# The Gerzon–Craven theorem for noise shaping

**Student:** I want a one-bit audio modulator whose quantisation noise is pushed down hard in the audio band and left at a gain of one everywhere else. You said that no such filter exists. Why not? I have plenty of coefficients to play with.

**Lecturer:** Because the average of the logarithmic noise gain over all frequencies cannot be negative. Your wish has a negative logarithm in the audio band and zero outside it, so its average is negative. Let me state the theorem, and then you can attack it.

Let the noise transfer function be
$$H(z)=\sum_{n=0}^{\infty}h_n z^{-n},$$
with these premises:

1. The $h_n$ are real and $H$ is a rational function of $z$.
2. The filter is causal, so the sum starts at $n=0$, and stable, so $\sum_n|h_n|<\infty$.
3. The first sample is $h_0=1$.

Frequency $\omega$ is in radians per sample. I write the average as
$$\langle \ln|H|\rangle=\frac{1}{2\pi}\int_{-\pi}^{\pi}\ln|H(e^{i\omega})|\,d\omega .$$
The claim is that
$$\langle \ln|H|\rangle=\sum_{|z_k|>1}\ln|z_k|\;\ge 0,$$
where the $z_k$ are the zeros of $H$, counted with multiplicity. Equality with zero holds exactly when $H$ is minimum phase. By minimum phase I mean that $H$ has no zero in $|z|>1$. Zeros on the unit circle are allowed.

## Where the premises come from

**Student:** I object already. A one-bit quantiser is violently nonlinear. How can a linear transfer function say anything rigorous about it?

**Lecturer:** Call the quantiser input $y[n]$ and its output $v[n]$. Define the error as $e[n]=v[n]-y[n]$. Then $v[n]=y[n]+e[n]$ is an identity, whatever the quantiser does. The loop around the quantiser is linear and starts from rest at $n=0$. With input $u$, it forms
$$y[n]=\sum_{k\ge0}g_k\,u[n-k]+\sum_{k\ge1}h_k\,e[n-k].$$
All these sums are finite, because the signals vanish before $n=0$.

**Student:** Why does the second sum start at $k=1$?

**Lecturer:** Because $e[n]$ is known after the quantiser has acted on $y[n]$. A loop that computes $y[n]$ first can use errors up to $e[n-1]$. Now add $e[n]$ to both sides:
$$v[n]=\sum_{k\ge0}g_k\,u[n-k]+e[n]+\sum_{k\ge1}h_k\,e[n-k].$$
The error reaches the output through the sequence $1,h_1,h_2,\dots$, and this is premise 3. I assumed nothing about the statistics of $e$. The theorem concerns the filter that acts on it.

**Student:** Then I multiply $H$ by one half. The average of the logarithm drops by $\ln 2$, and your theorem is dead.

**Lecturer:** Your new filter has $h_0=1/2$, so it is not the error filter of this loop. The fresh error enters the output with weight one. That weight fixes the scale of $H$.

## Factorising the filter

**Student:** Fine. How do you get from a sequence to an integral of a logarithm?

**Lecturer:** Through the zeros and poles. Write $H=P/Q$ with polynomials $P$ and $Q$ in $z$ that have no common factor. For $|z|\ge1$,
$$|H(z)|\le\sum_n|h_n|\,|z|^{-n}\le\sum_n|h_n|<\infty .$$
Near a pole $|H|$ would be unbounded. Hence no pole lies in $|z|\ge1$, and every root $p_k$ of $Q$ satisfies $|p_k|<1$.

Next let $|z|\to\infty$. The series in $1/z$ converges uniformly for $|z|\ge1$, so the limit can be taken term by term, and $H\to h_0=1$. A ratio of polynomials tends to one when both have the same degree $N$ and the same leading coefficient. Divide both by that coefficient. Then
$$H(z)=\frac{\prod_{k=1}^{N}(z-z_k)}{\prod_{k=1}^{N}(z-p_k)}=\frac{\prod_{k=1}^{N}(1-z_kz^{-1})}{\prod_{k=1}^{N}(1-p_kz^{-1})}.$$
The last step divides numerator and denominator by $z^N$. A root at $z=0$ gives the factor 1 and does no harm.

On the unit circle the logarithm of the modulus turns the products into sums:
$$\ln|H(e^{i\omega})|=\sum_{k=1}^{N}\ln|1-z_ke^{-i\omega}|-\sum_{k=1}^{N}\ln|1-p_ke^{-i\omega}|.$$
So one integral is needed, for a general complex number $a$:
$$J(a)=\frac1{2\pi}\int_{-\pi}^{\pi}\ln|1-ae^{-i\omega}|\,d\omega .$$

## The single-factor integral

**Student:** I would guess that it depends on the phase of $a$.

**Lecturer:** It does not. Write $a=re^{i\theta}$. The phase shifts $\omega$ by $\theta$, and an integral over a full period ignores the shift. What matters is whether $r$ is below, above or equal to one.

**Case $|a|<1$.** For $|w|<1$ the principal logarithm has the series $\ln(1-w)=-\sum_{n\ge1}w^n/n$, and $\ln|1-w|$ is its real part. With $w=ae^{-i\omega}$,
$$\ln|1-ae^{-i\omega}|=-\operatorname{Re}\sum_{n=1}^{\infty}\frac{a^n}{n}e^{-in\omega}.$$
Each term is bounded by $|a|^n/n$, whose sum converges. The series therefore converges uniformly in $\omega$ and may be integrated term by term. For $n\ge1$ the integral of $e^{-in\omega}$ over a full period is zero. Hence $J(a)=0$.

**Case $|a|>1$.** Take out the large part:
$$|1-ae^{-i\omega}|=|a|\,|e^{-i\omega}|\,|a^{-1}e^{i\omega}-1|=|a|\,|1-a^{-1}e^{i\omega}|.$$
The remaining factor has $|a^{-1}|<1$. The substitution $\omega\to-\omega$ brings it to the first case, so it contributes nothing. Hence $J(a)=\ln|a|$.

**Student:** And if $|a|=1$? The logarithm runs to minus infinity. Surely that drags the average down, and I may want to put zeros exactly there.

**Lecturer:** The singularity is integrable. Shift $\omega$ so that the zero sits at the origin, and use $|1-e^{-i\varphi}|=2\sin(\varphi/2)$ for $0\le\varphi\le2\pi$. With $x=\varphi/2$,
$$J(a)=\frac1{2\pi}\int_0^{2\pi}\ln\!\left(2\sin\frac{\varphi}{2}\right)d\varphi=\ln2+\frac1\pi\int_0^{\pi}\ln\sin x\,dx .$$
Near $x=0$ the integrand behaves as $\ln x$, whose antiderivative $x\ln x-x$ stays finite. The same holds at $x=\pi$ by symmetry.

Let $S=\int_0^{\pi/2}\ln\sin x\,dx$. Reflection about $x=\pi/2$ gives $\int_0^\pi\ln\sin x\,dx=2S$. Now insert $\sin x=2\sin(x/2)\cos(x/2)$ and set $x=2t$:
$$2S=\pi\ln2+2\int_0^{\pi/2}\ln\sin t\,dt+2\int_0^{\pi/2}\ln\cos t\,dt=\pi\ln2+4S .$$
The two integrals on the right are equal, because $t\to\pi/2-t$ exchanges sine and cosine. So $S=-\tfrac{\pi}{2}\ln2$, and
$$J(a)=\ln2+\frac{2S}{\pi}=\ln 2-\ln2=0 .$$
The dip to minus infinity is balanced by the part of the circle where $|1-e^{-i\varphi}|$ exceeds one.

All three cases together read
$$J(a)=\max(0,\ln|a|).$$

## Assembling the theorem

**Student:** So the poles drop out.

**Lecturer:** Yes, since $|p_k|<1$ gives $J(p_k)=0$. There are finitely many factors, each with an integrable logarithm, so the average of the sum is the sum of the averages:
$$\langle\ln|H|\rangle=\sum_{k=1}^{N}J(z_k)-\sum_{k=1}^{N}J(p_k)=\sum_{|z_k|>1}\ln|z_k| .$$
Every term on the right is positive. The sum is therefore at least zero, and it is zero exactly when it has no terms. That is the case when no zero lies outside the unit circle. This proves the theorem.

**Student:** Let me try to cheat with a pole outside the circle. It would contribute $-\ln|p|$, which is negative.

**Lecturer:** As an integral over the circle, that is correct. But the causal impulse response of such a filter grows as $|p|^n$, so premise 2 fails. Stability is what blocks this route.

**Student:** My textbook demands that minimum-phase zeros lie strictly inside the circle. Does the "exactly when" survive?

**Lecturer:** Not with that definition. Take $H=(1-z^{-1})^5$. All five zeros lie on the circle, and the average is $5J(1)=0$. Equality holds, although your textbook would refuse the name. That is why I stated the convention at the start.

**Student:** What does a zero outside the circle buy me?

**Lecturer:** For the magnitude, a loss. Suppose $H$ has a real zero at $b$ with $|b|>1$. Replace its factor $1-bz^{-1}$ by $1-b^{-1}z^{-1}$. The first sample stays at one, and the poles do not move. From the second case, and because $b$ is real,
$$|1-be^{-i\omega}|=|b|\,|1-b^{-1}e^{i\omega}|=|b|\,|1-b^{-1}e^{-i\omega}| .$$
The replacement lowers the noise gain by the factor $|b|$ at every frequency. A complex zero is moved together with its conjugate, which keeps the $h_n$ real, and the gain then falls by the square of the modulus.

## What a limited peak gain costs

**Student:** An average over all frequencies is abstract. I care about the audio band.

**Lecturer:** Then split the average. Let the audio band be $|\omega|<\omega_B=\pi/R$, where $R>1$ is the oversampling ratio. The band is a fraction $1/R$ of all frequencies. Let $A_\text{in}$ and $A_\text{out}$ be the averages of $\ln|H|$ inside and outside it. Then
$$\frac1R A_\text{in}+\left(1-\frac1R\right)A_\text{out}=\sum_{|z_k|>1}\ln|z_k| .$$
Multiply by $R$ and solve:
$$A_\text{in}=R\sum_{|z_k|>1}\ln|z_k|-(R-1)A_\text{out}.$$
Now let the peak noise gain be $M=\max_\omega|H(e^{i\omega})|$. Then $A_\text{out}\le\ln M$, and
$$A_\text{in}\ge R\sum_{|z_k|>1}\ln|z_k|-(R-1)\ln M\;\ge\;-(R-1)\ln M .$$
The order of the filter does not appear. With $M=1$ the last bound gives $A_\text{in}\ge0$, and that is the end of your original wish.

**Student:** Can I reach $-(R-1)\ln M$ with a clever design when $M>1$?

**Lecturer:** No. Equality needs $A_\text{out}=\ln M$. Since $|H|$ is continuous and at most $M$, it must then equal $M$ at every frequency outside the band. On the unit circle $|H|^2=H(z)H(1/z)$, because the $h_n$ are real. A rational function that is constant on an arc is constant everywhere. So $|H|=M$ inside the band too, and $A_\text{in}=\ln M$, which lies above the bound. This contradicts equality. Under our premises the inequality is strict.

**Student:** For a white error, noise power is proportional to the average of $|H|^2$, not of $\ln|H|$. Perhaps I can beat the bound in power.

**Lecturer:** Jensen's inequality prevents it. The logarithm is concave, so inside the band
$$2A_\text{in}=\langle\ln|H|^2\rangle_\text{in}\le\ln\langle|H|^2\rangle_\text{in}.$$
Halve both sides. The logarithm of the in-band rms gain is at least $A_\text{in}$, so the lower bound on $A_\text{in}$ holds for it as well.

## A fifth-order modulator

**Student:** Show me one fifth-order filter with a peak gain of 1.5, and let me see the budget balance.

**Lecturer:** Take a sampling rate of 2822.4 kHz and an audio band up to 22.05 kHz. The oversampling ratio is half the sampling rate divided by the band edge, $R=$ 64. I put all five zeros at $z=1$. For the poles, set $c_1=2\cos(\pi/5)$, $c_2=2\cos(2\pi/5)$ and
$$s=\frac{z-1}{z+1},\qquad H=\frac{M\,s^5}{(s+x)(s^2+c_1xs+x^2)(s^2+c_2xs+x^2)},$$
with a positive number $x$ still to be chosen.

**Student:** Does that satisfy your premises?

**Lecturer:** Check them in turn. Each factor of the denominator is linear or quadratic in $s$ with positive coefficients, so its roots have negative real part. Since $z=(1+s)/(1-s)$, and $|1+s|<|1-s|$ for such $s$, the corresponding poles satisfy $|z|<1$. The point $z=-1$ corresponds to $s\to\infty$, where $H\to M$, so no pole sits there. The filter is stable.

For $z\to\infty$ we have $s\to1$. The condition $h_0=1$ becomes
$$(1+x)(1+c_1x+x^2)(1+c_2x+x^2)=M .$$
The left side rises from 1 without limit as $x$ grows from zero, so there is one positive solution. For $M=$ 1.5 it is $x=$ 0.1255.

**Student:** And the peak? You have fixed the gain at $z=-1$, but it might be higher elsewhere.

**Lecturer:** On the unit circle $s=it$ with $t=\tan(\omega/2)$. A quadratic factor with coefficient $c$ has the squared modulus
$$(x^2-t^2)^2+c^2x^2t^2=t^4+(c^2-2)x^2t^2+x^4 .$$
The double-angle formula gives $c_1^2-2=c_2$ and $c_2^2-2=-c_1$. Subtracting these yields $c_1^2-c_2^2=c_1+c_2$, so $c_1-c_2=1$. The product formula for cosines gives $c_1c_2=c_1-c_2=1$. With $q=t^2$ and $p=x^2$ the squared denominator is
$$(q+p)(q^2+c_2qp+p^2)(q^2-c_1qp+p^2)=(q+p)(q^4-q^3p+q^2p^2-qp^3+p^4)=q^5+p^5 .$$
Therefore
$$|H(e^{i\omega})|=\frac{M\,|t|^5}{\sqrt{t^{10}+x^{10}}}=\frac{M}{\sqrt{1+(x/t)^{10}}}.$$
As $\omega$ goes from 0 to $\pi$, $t$ grows and $|H|$ rises steadily towards $M$. The peak gain is $M$, at $\omega=\pi$.

**Student:** Now the budget, please, in decibels.

**Lecturer:** A natural logarithm of a gain becomes decibels on multiplication by $20/\ln10$. I integrate the logarithm of the last formula separately over the two regions. The magnitude is even in $\omega$, so positive frequencies suffice.

| Quantity | Value in dB |
|---|---|
| Average log gain outside the band, $A_\text{out}$ | 1.759 |
| Average log gain inside the band, $A_\text{in}$ | -110.8 |
| $-(R-1)A_\text{out}$, from the theorem | -110.8 |
| In-band rms gain | -77.8 |
| Lower bound $-(R-1)\ln M$ | -221.9 |

The second and third rows agree. They come from different parts of the frequency axis, and the theorem ties them together. The rms gain lies above $A_\text{in}$, as Jensen's inequality requires, and $A_\text{in}$ lies above the bound.

The in-band noise gain, both as the average $A_\text{in}$ and as the rms value, is plotted in decibels against the peak gain $M$, together with the lower bound. The oversampling ratio stays at $R=$ 64, all five zeros stay at $z=1$, and $x$ is solved afresh for each $M$. Both gains fall as $M$ rises, but the bound falls faster, so this family of filters moves further away from it.

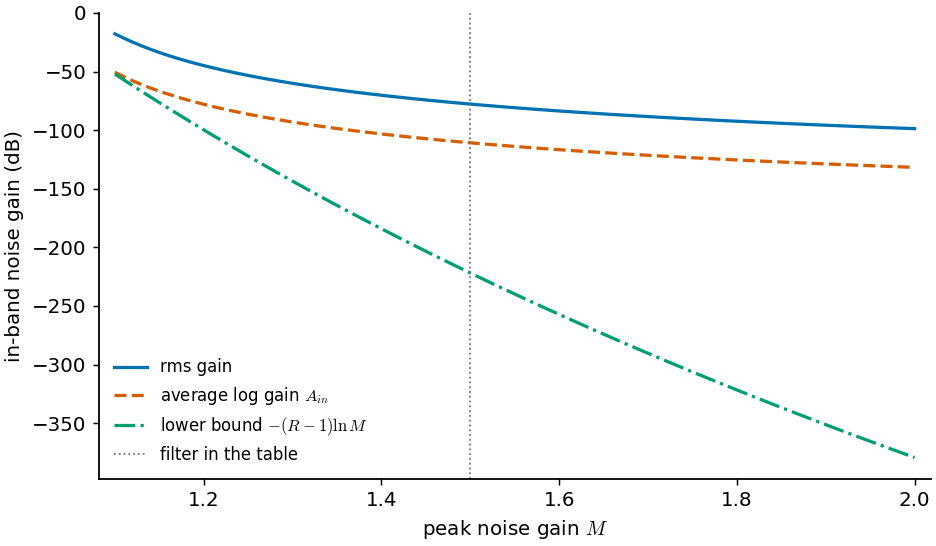

**Student:** And if one real zero slips slightly outside the circle?

**Lecturer:** Assume that it sits at $b=$ 1.01, with the same limit on the peak gain. The term $R\ln b$ then raises the lower bound on $A_\text{in}$ by 5.53 dB. The factor $R$ appears because the surplus in the full average is charged to a band that fills a fraction $1/R$ of it.

**Student:** So a deeper in-band average, at fixed $R$ and with minimum phase, has to be paid for by a higher average outside.

**Lecturer:** At the rate $A_\text{in}=-(R-1)A_\text{out}$, and the peak gain limits how much you can pay.